# Fermi-surface deformation of a polarised three-dimensional dipolar gas

## 1. Premises and conventions

1. The particles are identical fermions of mass $m$ in a single internal state, at zero temperature. The density $n=N/\mathcal V$ is uniform and fixed, and the volume $\mathcal V$ is taken to infinity.
2. Each particle carries a point dipole $D$ fixed along $z$. With $d^2=D^2/(4\pi\varepsilon_0)$ in SI units, the pair potential is
$$U(\mathbf r)=\frac{d^2\,(1-3\cos^2\theta_r)}{r^3}=-\frac{2d^2}{r^3}P_2(\cos\theta_r),$$
where $P_2(c)=(3c^2-1)/2$. Polar angles $\theta$ are measured from $z$. Integrals over $\mathbf r$ exclude a small sphere about the origin, whose radius is sent to zero.
3. The state is a Slater determinant of plane waves with occupations $f_{\mathbf k}=0$ or $1$ (uniform Hartree–Fock theory). All energies below refer to this family of states.
4. The coupling $\lambda$ defined below is small, and the occupied region is a small deformation of a sphere.

The free gas fixes the scales:
$$n=\frac{k_F^3}{6\pi^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad v_F=\frac{\hbar k_F}{m}.$$
Throughout, $k_F$ is the radius of the undeformed sphere of density $n$. The dipolar length and the coupling are
$$a_{dd}=\frac{md^2}{3\hbar^2},\qquad \lambda=k_Fa_{dd}.$$
These definitions give
$$d^2k_F^3=6\lambda E_F,\qquad nd^2=\frac{\lambda E_F}{\pi^2}. \tag{1}$$

Write $\int_{\mathbf k}=\int d^3k/(2\pi)^3$, and $\langle\cdots\rangle$ for the average over directions. The averages needed are $\langle P_2\rangle=0$ and $\langle P_2^2\rangle=1/5$.

## 2. The interaction in momentum space

Define $V(\mathbf q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}U(\mathbf r)$ for $\mathbf q\neq0$. Expand the plane wave in spherical waves. By orthogonality of the spherical harmonics, the angular integral selects $l=2$, which carries the factor $(-i)^2=-1$:
$$\int d\Omega_r\,e^{-i\mathbf q\cdot\mathbf r}P_2(\cos\theta_r)=-4\pi j_2(qr)\,P_2(\cos\theta_q).$$
Here $j_l$ is a spherical Bessel function. With $y=qr$,
$$V(\mathbf q)=8\pi d^2P_2(\cos\theta_q)\int_0^\infty\frac{j_2(y)}{y}\,dy .$$
The integrand is a derivative, $j_2/y=-\frac{d}{dy}(j_1/y)$. The ratio $j_1/y$ tends to $1/3$ at the origin and to zero at infinity. Hence
$$V(\mathbf q)=\frac{8\pi d^2}{3}P_2(\cos\theta_q). \tag{2}$$

Three properties follow and are used below: $V$ is bounded, it is independent of $|\mathbf q|$, and its angular average is zero.

## 3. Hartree–Fock energy and the Fermi-surface condition

By Wick's theorem, the interaction energy of a plane-wave determinant is a direct term minus an exchange term:
$$E_{\rm int}=\frac1{2\mathcal V}\sum_{\mathbf k,\mathbf k'}\big[V(0)-V(\mathbf k-\mathbf k')\big]f_{\mathbf k}f_{\mathbf k'} .$$
A contact potential would add the same constant to both terms in the bracket, and so cancels.

Equation (2) has no unique limit as $\mathbf q\to0$. The symbol $V(0)$ stands for $\mathcal V^{-1}\iint U(\mathbf r-\mathbf r')\,d^3r\,d^3r'$ over the sample, which depends on the sample's shape. The direct term equals $NnV(0)/2$ whatever the occupations, so at fixed density and shape it cannot affect the Fermi surface. We drop it, and measure the energy and the chemical potential from their direct contributions. What remains is
$$\frac E{\mathcal V}=\int_{\mathbf k}\frac{\hbar^2k^2}{2m}f_{\mathbf k}-\frac12\int_{\mathbf k}\int_{\mathbf k'}V(\mathbf k-\mathbf k')f_{\mathbf k}f_{\mathbf k'} . \tag{3}$$
The two terms are $E_{\rm kin}/\mathcal V$ and $E_x/\mathcal V$.

The quasiparticle energy is the derivative of (3) with respect to the occupation. Since $V$ is even, the two factors of $f$ contribute equally:
$$\varepsilon(\mathbf k)=\frac{\hbar^2k^2}{2m}+\Sigma(\mathbf k),\qquad \Sigma(\mathbf k)=-\int_{\mathbf k'}V(\mathbf k-\mathbf k')f_{\mathbf k'} . \tag{4}$$
$\Sigma$ is the Fock self-energy.

Moving a particle from one point of the Fermi surface to another changes $E$ by the difference of the two quasiparticle energies. At a minimum this difference must vanish, so
$$\varepsilon(\mathbf k)=\mu\quad\text{on the Fermi surface}, \tag{5}$$
where the chemical potential $\mu$ is fixed by the density.

## 4. Self-energy of the spherical sea

$\Sigma$ carries an explicit factor $d^2$. Its first-order value $\Sigma_0$ is therefore found by inserting the free occupation $f^0_{\mathbf k}=\Theta(k_F-k)$ in (4).

**Angular dependence.** Put $x=k/k_F$ and $\mathbf k-\mathbf k'=k_F\mathbf p$. The condition $k'<k_F$ becomes $|x\hat{\mathbf k}-\mathbf p|<1$, a region with rotational symmetry about $\hat{\mathbf k}$. Let $\gamma$ be the angle between $\mathbf p$ and $\mathbf k$, and $\varphi$ the azimuth of $\mathbf p$ about $\mathbf k$. The addition theorem for Legendre polynomials gives
$$\frac1{2\pi}\int_0^{2\pi}P_2(\cos\theta_p)\,d\varphi=P_2(\cos\gamma)\,P_2(\cos\theta_k).$$
The dependence on the direction of $\mathbf k$ thus factors out:
$$\Sigma_0(\mathbf k)=-\frac{d^2k_F^3}{3\pi^2}\,J(x)\,P_2(\cos\theta_k),\qquad J(x)=\int_{|x\hat{\mathbf k}-\mathbf p|<1}P_2(\cos\gamma)\,d^3p . \tag{6}$$
The prefactor is $(8\pi d^2/3)\,k_F^3/(2\pi)^3$. By (1) it equals $2\lambda E_F/\pi^2$.

**Integral over $\gamma$.** At fixed $p$ the region is
$$\cos\gamma>c_0,\qquad c_0=\frac{p^2+x^2-1}{2xp}.$$
For $p<|1-x|$ the sphere of radius $p$ lies wholly inside the region (if $x<1$) or wholly outside it (if $x>1$). It contributes zero in both cases, in the first because $\langle P_2\rangle=0$. For $p>1+x$ it lies outside. Between these limits,
$$\int_{c_0}^1P_2(c)\,dc=\tfrac12c_0(1-c_0^2),$$
so that
$$J(x)=\pi\int_{|1-x|}^{1+x}p^2\,c_0\,(1-c_0^2)\,dp . \tag{7}$$

**Integral over $p$.** Substitute $t=p^2$ and write $b=x^2-1$:
$$J(x)=\pi\int_{(1-x)^2}^{(1+x)^2}\left[\frac{t+b}{4x}-\frac{(t+b)^3}{16x^3\,t}\right]dt .$$
Between the limits, the differences of $t$, $t^2$ and $t^3$ are $4x$, $8x(1+x^2)$ and $12x+40x^3+12x^5$. The difference of $\ln t$ is $2L$, with $L=\ln|(1+x)/(1-x)|$. The first fraction then integrates to $2x^2$. The second, after expanding the cube, integrates to
$$\frac{7x^2}{4}-\frac23+\frac1{4x^2}+\frac{b^3L}{8x^3}.$$
Subtracting,
$$J(x)=\pi\left[\frac{x^2}{4}+\frac23-\frac1{4x^2}+\frac{(1-x^2)^3}{8x^3}\ln\left|\frac{1+x}{1-x}\right|\right]. \tag{8}$$

**At the Fermi momentum.** The logarithmic term is non-analytic at $x=1$, where it behaves as $(1-x)^3\ln|1-x|$. It vanishes there together with its first two derivatives. The other three terms give
$$J(1)=\frac{2\pi}{3},\qquad J'(1)=\pi .$$
The first value also follows directly from (7): at $x=1$, $c_0=p/2$, and the integral is $\pi(2-4/3)$. Inserting it in (6),
$$\boxed{\;\Sigma_0(k_F,\theta_k)=-\frac{2d^2k_F^3}{9\pi}P_2(\cos\theta_k)=-\frac{4\lambda}{3\pi}E_F\,P_2(\cos\theta_k)\;} \tag{9}$$

States moving along the dipoles are lowered in energy. States moving in the equatorial plane are raised by half as much. For $\lambda>0$ the sphere therefore violates condition (5).

## 5. The deformed Fermi surface

Write the surface as
$$k(\hat{\mathbf k})=k_F\,[1+u(\hat{\mathbf k})],$$
with $u$ small and of arbitrary angular form.

**Fixed density.** The enclosed volume must equal that of the sphere, so $\langle(1+u)^3\rangle=1$. Expanding,
$$\langle u\rangle=-\langle u^2\rangle+O(u^3). \tag{10}$$
The mean of $u$ vanishes at first order.

**Size of the corrections to (9).** On the deformed surface $\Sigma$ differs from (9) for two reasons.

- It is evaluated at $x=1+u$. Since $J'(1)$ is finite, this changes it by $O(\lambda u)E_F$.
- The occupation differs from $f^0$ in a shell that holds a fraction $O(u)$ of the particles. Since $V$ is bounded, this changes it by $O(nd^2u)$, which by (1) is again $O(\lambda u)E_F$.

**Solution.** The kinetic energy on the surface is $E_F(1+u)^2$. Condition (5), divided by $E_F$, reads
$$1+2u-\frac{4\lambda}{3\pi}P_2(\cos\theta)=\frac{\mu}{E_F}+O(u^2,\lambda u).$$
Average over directions. By (10) and $\langle P_2\rangle=0$, the chemical potential has no first-order shift: $\mu=E_F[1+O(\lambda^2)]$. The angle-dependent part then gives, under premises 1–4,
$$\boxed{\;\frac{\delta k_F(\theta)}{k_F}=u=u_2\,P_2(\cos\theta)+O(\lambda^2),\qquad u_2=\frac{2}{3\pi}\,k_Fa_{dd}\;} \tag{11}$$

The radius $k_z$ at the poles grows by the fraction $u_2$, and the radius $k_\perp$ at the equator shrinks by $u_2/2$. The Fermi surface is prolate along the dipoles, with
$$\ln\frac{k_z}{k_\perp}=\frac32u_2=\frac{\lambda}{\pi} \tag{12}$$
to first order. The sign traces back to (2) and (3): $V$ is positive for momentum differences along $z$ and enters the exchange energy with a minus sign, so stretching the sea along $z$ lowers $E_x$.

**Fermi velocity.** The radial component of $\hbar^{-1}\nabla_{\mathbf k}\varepsilon$ on the deformed surface has two parts. The kinetic part is $v_F(1+u)$. By (6) and $E_F/(\hbar k_F)=v_F/2$, the self-energy part is $-(\lambda/\pi^2)J'(1)\,v_FP_2$. The tangential component is $O(\lambda)$ and enters the speed at $O(\lambda^2)$. To first order,
$$\frac{v(\theta)}{v_F}=1+\left(\frac{2}{3\pi}-\frac1\pi\right)\lambda P_2=1-\frac{\lambda}{3\pi}P_2(\cos\theta). \tag{13}$$
The speed is lowest at the poles, where the Fermi momentum is largest.

## 6. The energy

**First order.** For the spherical sea, (3) and (4) give
$$\frac{E_x[f^0]}{\mathcal V}=\frac12\int_{\mathbf k}\Sigma_0(\mathbf k)f^0_{\mathbf k}=0,$$
because $f^0$ is isotropic and $\Sigma_0\propto P_2(\cos\theta_k)$ at every $k$. The energy has no term linear in $\lambda$.

**Kinetic cost of a deformation.** Integrate $\hbar^2k^2/2m$ radially up to $k_F(1+u)$:
$$\frac{E_{\rm kin}}N=\frac35E_F\langle(1+u)^5\rangle=\frac35E_F\left[1+5\langle u\rangle+10\langle u^2\rangle+O(u^3)\right].$$
Eliminating $\langle u\rangle$ with (10),
$$\frac{\Delta E_{\rm kin}}N=3E_F\langle u^2\rangle+O(u^3)E_F . \tag{14}$$

**Exchange gain.** Put $f=f^0+\delta f$. The exchange energy is quadratic in $f$ and vanishes for $f^0$, so
$$\frac{E_x}{\mathcal V}=\int_{\mathbf k}\Sigma_0(\mathbf k)\,\delta f_{\mathbf k}-\frac12\int_{\mathbf k}\int_{\mathbf k'}V(\mathbf k-\mathbf k')\,\delta f_{\mathbf k}\,\delta f_{\mathbf k'} .$$
The second term is $O(\lambda u^2)E_F$ per particle, since $V$ is bounded and each $\delta f$ supplies a factor $u$. In the first term, the shell in the solid angle $d\Omega$ holds the signed density $3nu\,d\Omega/4\pi$ to leading order, and $\Sigma_0$ may be taken at $k_F$ with an error of the same order $\lambda u^2$. With (9),
$$\frac{E_x}N=3\langle u\,\Sigma_0(k_F,\theta)\rangle=-6E_F\,u_2\langle uP_2\rangle+O(\lambda u^2)E_F , \tag{15}$$
where $u_2$ abbreviates $2\lambda/3\pi$ as before.

**Minimum.** Add (14) and (15) and complete the square. Through second order in $u$ and $\lambda$ together,
$$\frac{\Delta E}{N}=3E_F\left[\big\langle(u-u_2P_2)^2\big\rangle-\frac{u_2^2}{5}\right].$$
The first term is non-negative and vanishes for $u=u_2P_2$. The stationary surface (11) is thus the minimum of this quadratic form, and any other angular harmonic added to $u$ raises the energy.

At the minimum the kinetic energy per particle has risen by $\frac35u_2^2E_F$ and the exchange energy has fallen by $\frac65u_2^2E_F$. The net change is
$$\boxed{\;\frac{\Delta E}{N}=-\frac35u_2^2E_F=-\frac{4}{15\pi^2}(k_Fa_{dd})^2E_F+O(\lambda^3)E_F\;} \tag{16}$$
The gain is second order because the deformation and the self-energy that drives it are each first order. Equation (16) is the deformation energy within premise 3. It does not contain the correlation energy from two-particle–two-hole admixtures, which also enter perturbation theory at second order in $V$.

**Chemical potential.** At fixed $a_{dd}$, the free energy density $\frac35nE_F$ scales as $n^{5/3}$ and the correction $n\,\Delta E/N$ as $n^{7/3}$. Differentiating with respect to $n$ gives the Hartree–Fock value
$$\mu=E_F\left[1-\frac{28}{45\pi^2}\lambda^2+O(\lambda^3)\right].$$

## 7. Second route: a spheroidal sea

For a spheroid, (3) can be evaluated without expanding in the deformation and without using $J$. Let
$$\mathbf k=\big(e^{-\eta/3}\kappa_x,\;e^{-\eta/3}\kappa_y,\;e^{2\eta/3}\kappa_z\big),\qquad|\boldsymbol\kappa|<k_F .$$
The map has unit determinant, so the density is unchanged, and $\eta=\ln(k_z/k_\perp)$. The surface is
$$\frac{k(\theta)}{k_F}=\left(e^{2\eta/3}\sin^2\theta+e^{-4\eta/3}\cos^2\theta\right)^{-1/2}=1+\frac23\eta\,P_2(\cos\theta)+O(\eta^2).$$
To first order this family contains the surface (11).

**Kinetic energy.** Each $\kappa_i^2$ has the mean value $k_F^2/5$ over the ball. Hence
$$\frac{E_{\rm kin}}N=\frac{E_F}{5}\left(e^{4\eta/3}+2e^{-2\eta/3}\right).$$

**Exchange energy.** By (3), $E_x/N$ is $-n/2$ times the mean of $V(\mathbf k-\mathbf k')$ over all pairs in the sea. The difference $\boldsymbol\kappa-\boldsymbol\kappa'$ of two points of a ball is isotropically distributed, so its direction cosine $c$ along $z$ is uniformly distributed. After the map, the direction of $\mathbf q=\mathbf k-\mathbf k'$ is given by
$$\cos^2\theta_q=\frac{(1+s^2)\,c^2}{1+s^2c^2},\qquad s^2=e^{2\eta}-1 .$$
As $V$ is independent of $|\mathbf q|$, the mean over pairs reduces to one integral. For $\eta>0$,
$$g(\eta)\equiv\int_0^1P_2(\cos\theta_q)\,dc=\frac32\,\frac{1+s^2}{s^2}\left(1-\frac{\arctan s}{s}\right)-\frac12 .$$
Then $E_x/N=-(4\pi/3)\,nd^2g(\eta)$, and with (1) the total is
$$\frac{E(\eta)}{NE_F}=\frac15\left(e^{4\eta/3}+2e^{-2\eta/3}\right)-\frac{4\lambda}{3\pi}\,g(\eta). \tag{17}$$

**Small deformation.** To first order in $\eta$, $\cos^2\theta_q=c^2+2\eta\,c^2(1-c^2)$. Since $\int_0^1c^2(1-c^2)\,dc=2/15$, this gives $g=2\eta/5+O(\eta^2)$. Equation (17) becomes
$$\frac{E(\eta)}{NE_F}=\frac35+\frac4{15}\eta^2-\frac{8\lambda}{15\pi}\eta+O(\eta^3,\lambda\eta^2).$$
The minimum lies at $\eta=\lambda/\pi$, and its depth is $4\lambda^2/(15\pi^2)$. These reproduce (12) and (16).

The exchange energy falls almost linearly as the sea is stretched, while the kinetic cost starts quadratically, so their sum has a shallow minimum close to $\eta=\lambda/\pi$. The figure shows the two terms of (17) and their sum against $\eta$, each measured from its value for the sphere, at $\lambda$ = 0.363, the coupling of the example below. The small-deformation form follows the unexpanded total closely through the minimum.

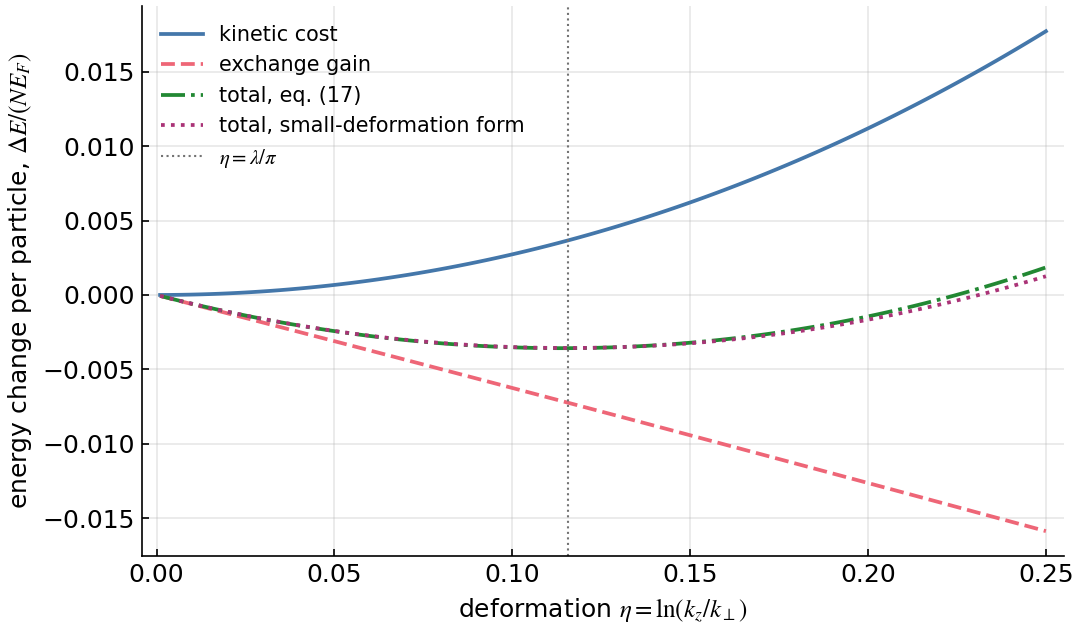

## 8. Numerical illustration: $^{23}\mathrm{Na}^{40}\mathrm K$

Model a gas of $^{23}\mathrm{Na}^{40}\mathrm K$ molecules by premises 1–4. Take the mass as 63 amu, the effective (laboratory-frame) dipole as 0.8 D, and the density as 10¹¹ cm⁻³.

| Quantity | Formula | Value |
|---|---|---|
| Dipolar length | $a_{dd}=mD^2/(12\pi\varepsilon_0\hbar^2)$ | 201 nm |
| Fermi wave number | $k_F=(6\pi^2n)^{1/3}$ | 1.81 × 10⁶ m⁻¹ |
| Fermi energy | $E_F/k_B$ | 12.6 nK |
| Coupling | $\lambda=k_Fa_{dd}$ | 0.363 |
| Self-energy at the poles | $\Sigma_0(k_F,0)/k_B$, from (9) | −1.94 nK |
| Change of radius at the poles | $u_2$, from (11) | 7.70 % |
| Change of radius at the equator | $-u_2/2$ | −3.85 % |
| Change of speed at the poles | $-\lambda/3\pi$, from (13) | −3.85 % |
| Energy change per particle | $\Delta E/(Nk_B)$, from (16) | −0.0449 nK |

The leading-order formulas (12) and (16) give $\ln(k_z/k_\perp)$ = 0.116 and $\Delta E/(NE_F)$ = −0.00356. Numerical minimisation of the unexpanded spheroidal energy (17) at the same coupling gives 0.114 and −0.00357. For both quantities the two calculations differ by less than 2 %.

In this model the exchange interaction makes the polar radius of the Fermi surface exceed $k_F$ by 7.7 %, while the deformation lowers the energy by 0.59 % of the free-gas value $\frac35NE_F$.